Ono–Hirose double-grid weights

The double-grid weights evaluate the projection of a wave function on an atom-centred projector with the quadrature of a dense grid, while the wave function is stored on a coarse grid. This page derives the weights, their error for Lagrange interpolation, and their limit for an infinitely wide stencil.

1. Premises and conventions

The coarse grid is the infinite cubic lattice r_j = h j, where j is a triple of integers. The dense grid is r_s = (h/m) s, where s is a triple of integers and m is a positive integer. The index α runs over x, y, z. A periodic cell is covered by continuing the wave function over all cells.

The projector β(r − R) belongs to an atom at R. It is real and smooth, and it decays, with all its derivatives, faster than any power of the distance. Its Fourier transform is defined by

  B(q) = ∫ β(r) exp(iq·r) d³r,   β(r) = ∫ B(q) exp(−iq·r) d³q/(2π)³.

B then also decays faster than any power, so grid sums of β and of B converge absolutely.

The wave function ψ is a finite sum of plane waves whose wave vectors lie inside the zone Z, the cube |q_α| < π/h. The stored data are ψ_j = ψ(r_j). All operations below are linear in ψ, so errors are analysed for one plane wave exp(ik·r), with u_α = k_α h. The quantity wanted is

  P = ∫ β(r − R) ψ(r) d³r.

For the plane wave, shifting the integration variable by R gives

  P = B(k) exp(ik·R).   (1)

2. The error of a grid sum

Suppose the plane wave is known on the dense grid, and replace the integral by the sum

  Q_m(k) = (h/m)³ Σ_s β(r_s − R) exp(ik·r_s).

Let G_ν = 2πν/h, with ν a triple of integers. Poisson's summation formula reads (h/m)³ Σ_s δ(r − r_s) = Σ_ν exp(imG_ν·r). Multiply it by β(r − R) exp(ik·r), integrate, and apply (1) to each term:

  Q_m(k) = Σ_ν B(k + mG_ν) exp[i(k + mG_ν)·R].   (2)

This holds for any real k. The term ν = 0 is P, and the others are called aliases. Relative to P, an alias carries the phase exp(imG_ν·R). The modulus of the sum can therefore change as the atom moves across the grid, although |P| does not. This dependence on position is the egg-box effect.

The plain coarse sum Q_1 contains an alias at every G_ν with ν ≠ 0. The dense sum keeps those for which all three components of the index are multiples of m, but it needs ψ at m³ times as many points.

3. The weights

Obtain the dense values by a linear interpolation,

  ψ(r_s) ≈ Σ_j c_sj ψ_j,

whose real coefficients c_sj do not depend on ψ, are bounded, and vanish beyond a fixed distance between r_s and r_j. The dense sum becomes

  P_m = (h/m)³ Σ_s β(r_s − R) Σ_j c_sj ψ_j.

The double sum converges absolutely, so the sum over s may be done first:

  P_m = h³ Σ_j w_j ψ_j,   w_j = m⁻³ Σ_s β(r_s − R) c_sj.   (3)

These w_j are the double-grid weights. Going from the double sum to (3) is a regrouping and adds no error. The weights depend on β, R, the grids and the interpolation, but not on ψ. They are built once for each projector and atomic position, and each band then takes one sum over coarse points. The dense values of ψ are never formed.

The same weights apply the nonlocal potential. For an energy term E = D|P_m|² with real D, and the inner product h³ Σ_j on the grid, the potential acts as

  (Vψ)_j = h⁻³ ∂E/∂ψ_j* = D w_j P_m.

Its matrix, D h³ w_j w_j′, is real and symmetric.

4. Lagrange coefficients

Work along one axis and write s/m = l + t, with l an integer and 0 ≤ t < 1. Take an even number p = 2n of coarse points, j = l + μ with μ = 1 − n, …, n, so that the dense point lies in the central interval. The Lagrange coefficients are

  L_μ(t) = ω(t)/[(t − μ) ω′(μ)],   ω(t) = Π_λ (t − λ),   (4)

where λ also runs from 1 − n to n. Collecting the factors with λ < μ and with λ > μ gives

  ω′(μ) = (−1)^(n−μ) (n + μ − 1)! (n − μ)!.

At t = 0, L_0 = 1 and the other coefficients vanish. Outside the stencil L_μ is defined as zero. The stencil is symmetric about t = 1/2, so L_μ(t) = L_(1−μ)(1 − t).

In three dimensions c_sj is the product of one such coefficient for each axis. For m = 1 every t is zero, so w_j = β(r_j − R) and (3) is the plain sum. For m = 3 and p = 4, the coefficients at t = 1/3 are −5/81, 20/27, 10/27 and −4/81 for μ = −1, 0, 1, 2. Those at t = 2/3 are the same in reverse order.

A coarse point receives contributions from dense points closer than ph/2 along each axis. If β is set to zero outside a cube of half-side r_c, the weights therefore vanish outside a cube of half-side r_c + ph/2. The number of terms per band is at most

  N = (⌊2r_c/h⌋ + p + 1)³,   (5)

where ⌊ ⌋ is the integer part. This bound is independent of m.

5. The interpolation error

Along one axis the samples of the plane wave are exp(iuj). Their interpolant at l + t equals the true value exp[iu(l + t)] times the factor

  1 + ε(t) = Σ_μ L_μ(t) exp[iu(μ − t)],   (6)

which does not depend on l.

The remainder of Lagrange interpolation, function minus interpolant, is ω(t) times the divided difference of the function on the p nodes and t. By the Hermite–Genocchi formula, which holds for complex functions with p continuous derivatives, this divided difference is 1/p! times an average of the p-th derivative over points ξ within the stencil, taken with a positive weight. For exp(iut) this gives

  ε(t) = −(iu)^p [ω(t)/p!] ⟨exp[iu(ξ − t)]⟩.   (7)

The average ⟨ ⟩ has modulus at most 1 and tends to 1 as u → 0.

To bound ω, pair the nodes λ and 1 − λ for λ = 1, …, n. Each pair contributes (t − 1/2)² − (λ − 1/2)². For 0 < t < 1 this is negative and has its largest modulus at t = 1/2. Hence ω has the sign (−1)^n, its modulus is at most Π (λ − 1/2)², and

  |ε| ≤ C_p |u|^p,   C_p = [(p − 1)!!]²/(2^p p!).   (8)

For example, C_2 = 1/8 and C_4 = 3/128.

In three dimensions the interpolated wave is the true wave times the product of three factors 1 + ε. Expanding the product and applying the triangle inequality to the dense sum gives

  |P_m − Q_m| ≤ S [Π_α (1 + C_p |u_α|^p) − 1],   (9)

with S = (h/m)³ Σ_s |β(r_s − R)|.

The total error thus has two parts. The interpolation error P_m − Q_m is O((kh)^p) by (9). The quadrature error Q_m − P consists of the aliases in (2); it depends on m and not on p.

6. How the aliases are suppressed

By (6), the factor 1 + ε is periodic in s with period m. It therefore has a finite Fourier series, Σ_ν F_ν exp(2πiνs/m), where ν is for the moment a single integer from 0 to m − 1 and

  F_ν(u) = (1/m) Σ_s [1 + ε(s/m)] exp(−2πiνs/m),   (10)

with s from 0 to m − 1. This formula defines F_ν for every integer ν, with period m. The 1 in the bracket contributes 1 if ν is a multiple of m and 0 otherwise. With (8),

  |F_ν − 1| ≤ C_p |u|^p   if ν is a multiple of m,
  |F_ν| ≤ C_p |u|^p   otherwise.

Return to triples ν, and let Φ_ν be the product of the three factors F, each taken at the corresponding components of ν and u. Since 2πν·s/m = G_ν·r_s, the interpolated wave on the dense grid is a sum of m³ plane waves exp[i(k + G_ν)·r_s] with amplitudes Φ_ν. Apply (2) to each of them. Every integer triple can be written in one way as ν + mν′ with the components of ν between 0 and m − 1, and Φ has period m. The two sums therefore merge into one over all triples:

  P_m = Σ_ν Φ_ν B(k + G_ν) exp[i(k + G_ν)·R].   (11)

This is the plain sum Q_1 with a factor Φ_ν on each term. Every alias that the dense grid would remove is multiplied by a factor O((kh)^p). The wanted term and the aliases of the dense grid are multiplied by Φ_0.

The mirror symmetry of L_μ gives ε(1 − t) = ε(t)*, so each F_ν is real. Reversing u also conjugates ε, so F_0 is even in u. In (7), i^p = (−1)^n cancels the sign of ω, and therefore

  F_0(u) = 1 − A_p u^p + O(u^(p+2)),   A_p = Σ_s |ω(s/m)|/(m p!),   (12)

with s again from 0 to m − 1. To leading order the wanted term is damped by the fraction A_p Σ_α u_α^p, whatever the position of the atom. For m = 3, A_2 = 2/27 and A_4 = 10/729.

7. The sinc limit

Now let p → ∞ at fixed h and m. For 0 < t < 1, equation (4) can be rearranged as

  L_0(t) = (1 − t/n) Π_λ (1 − t²/λ²),   λ = 1, …, n − 1,

  L_μ(t) = (−1)^μ ρ_μ [t/(t − μ)] L_0(t),

  ρ_μ = (n − 1)! n!/[(n + μ − 1)! (n − μ)!].

By Euler's product for the sine, L_0 tends to sinc t = sin(πt)/(πt). At fixed μ, ρ_μ tends to 1. Because (−1)^μ sin(πt) = sin[π(t − μ)], it follows that

  L_μ(t) → sinc(t − μ) = sinc(s/m − j).

At t = 0 the two sides are equal for every p.

The limit may be taken inside the sum in (3). The number ρ_μ is a binomial coefficient of order p − 1 divided by the largest one, so ρ_μ ≤ 1. Also 0 ≤ L_0 ≤ 1, and |t/(t − μ)| ≤ 1 for μ ≤ 0. Hence |L_μ| ≤ 1 for μ ≤ 0, and by the mirror symmetry for all μ. Since Σ_s |β(r_s − R)| is finite, dominated convergence applies.

The function sinc t is the integral of exp(ivt)/(2π) over −π < v < π. Putting v = q_α h on each axis, the limiting coefficients are

  c_sj = h³ ∫_Z exp[iq·(r_s − r_j)] d³q/(2π)³.

Insert them in (3). The sum over s is Q_m(q), so the limiting weights are

  w_j^∞ = ∫_Z Q_m(q) exp(−iq·r_j) d³q/(2π)³.   (13)

Now substitute (2). Its term ν = 0 gives β_f(r_j − R), where

  β_f(r) = ∫_Z B(q) exp(−iq·r) d³q/(2π)³   (14)

is the projector filtered to |q_α| < π/h. The other terms integrate B over copies of Z centred on mG_ν. These copies do not overlap, and they lie outside the cube |q_α| < (2m − 1)π/h. Therefore

  |w_j^∞ − β_f(r_j − R)| ≤ ∫_out |B(q)| d³q/(2π)³,   (15)

where the integral covers the outside of that cube. The bound tends to zero as m → ∞. In the sinc limit the weights are thus the samples of the filtered projector, up to the aliases of the dense grid, which (15) bounds.

8. Illustration: a model Cu d projector with m = 3

As a model of a Cu d projector take the d_xy function

  β(r) = xy exp[−r²/(2σ²)],

with an assumed width σ = 0.15 Å. All numbers below are those of this model. The normalisation is omitted because it cancels in relative errors. The coarse spacing is h = 0.25 Å, so a = σ/h = 0.60. The plane wave has k = (3, 2, 1) Å⁻¹, so u = (0.75, 0.50, 0.25). Gaussian integration along each axis gives

  B(q) = −(2π)^(3/2) σ⁷ q_x q_y exp(−σ²q²/2).

Both β and c_sj are products over the axes, so w_j is too. The table lists its x factor, in units of h, for R = 0. It compares the plain samples of x exp[−x²/(2σ²)] with the weights (3) and the filtered function (14).

  j_x | plain sample | p = 4 | p = 8 | filtered
  1 | 0.249 | 0.251 | 0.269 | 0.291
  2 | 0.00773 | 0.0134 | −5.67 × 10⁻⁴ | −0.0320
  3 | 1.12 × 10⁻⁵ | −0.00239 | 2.87 × 10⁻⁴ | 0.0294

Dividing (11) by (1) gives P_m/P = T_x T_y T_z, with

  T_α = Σ_ν F_ν(u_α) f_ν exp{−a²[(u_α + 2πν)² − u_α²]/2} exp(2πiνR_α/h).

Here ν is a single integer, f_ν = 1 + 2πν/u_α for x and y, and f_ν = 1 for z. For the plain sum every F_ν is 1. For m = 3, equations (6) and (10) give

  F_ν(u) = (1/3) {1 + 2 Σ_μ L_μ(1/3) cos[u(μ − 1/3) − 2πν/3]}.

Before the factors F are applied, the alias with index (−1, 0, 0) has modulus 0.0330 relative to P. The alias (−3, 0, 0), which survives on the dense grid, has relative modulus 6.6 × 10⁻²⁵.

The next table gives the relative error η = P_m/P − 1, summed over |ν| ≤ 4 on each axis. The value η_0 is for the atom on a grid point, and η_c is for the atom at the cell centre R = (h/2)(1, 1, 1). Both are real. Their difference measures the egg-box effect. The last column is the leading damping from (12).

  scheme | η_0 | η_c | η_c − η_0 | −A_p Σ_α u_α^p
  plain sum | −0.0548 | 0.0562 | 0.111 | none
  m = 3, p = 2 | −0.0640 | −0.0620 | 0.00197 | −0.0648
  m = 3, p = 4 | −0.00510 | −0.00492 | 1.79 × 10⁻⁴ | −0.00525
  m = 3, p = 6 | −5.14 × 10⁻⁴ | −4.95 × 10⁻⁴ | 1.88 × 10⁻⁵ | −5.52 × 10⁻⁴
  m = 3, p = 8 | −5.75 × 10⁻⁵ | −5.54 × 10⁻⁵ | 2.14 × 10⁻⁶ | −6.46 × 10⁻⁵

Linear interpolation, p = 2, reduces the dependence on position, but it damps the wanted term so much that |η| exceeds that of the plain sum at both positions. Each further step in p lowers both |η| and the egg-box difference. In all four double-grid rows, η_0 and η_c differ from the last column by less than a fifth of its value.

The plot below shows the real part of η as the atom moves along x from one grid point to the next, with R_y = R_z = 0 and the same σ, h and k. The plain sum oscillates with the period h, which is the egg-box effect. Both double-grid curves are nearly flat, but damping holds the one for p = 2 near −0.06, while the one for p = 4 stays near −0.005.

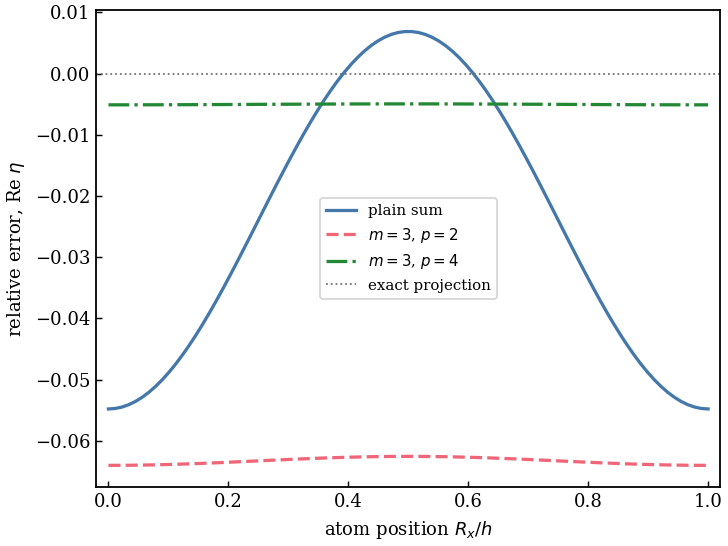

With p = 4 the egg-box difference is smaller than that of the plain sum by a factor of 619. If the projector is cut off at an assumed half-side r_c = 0.9 Å, equation (5) gives at most 1728 terms per band for this order, against up to (⌊2m r_c/h⌋ + 1)³ = 10648 terms for the sum on the dense grid.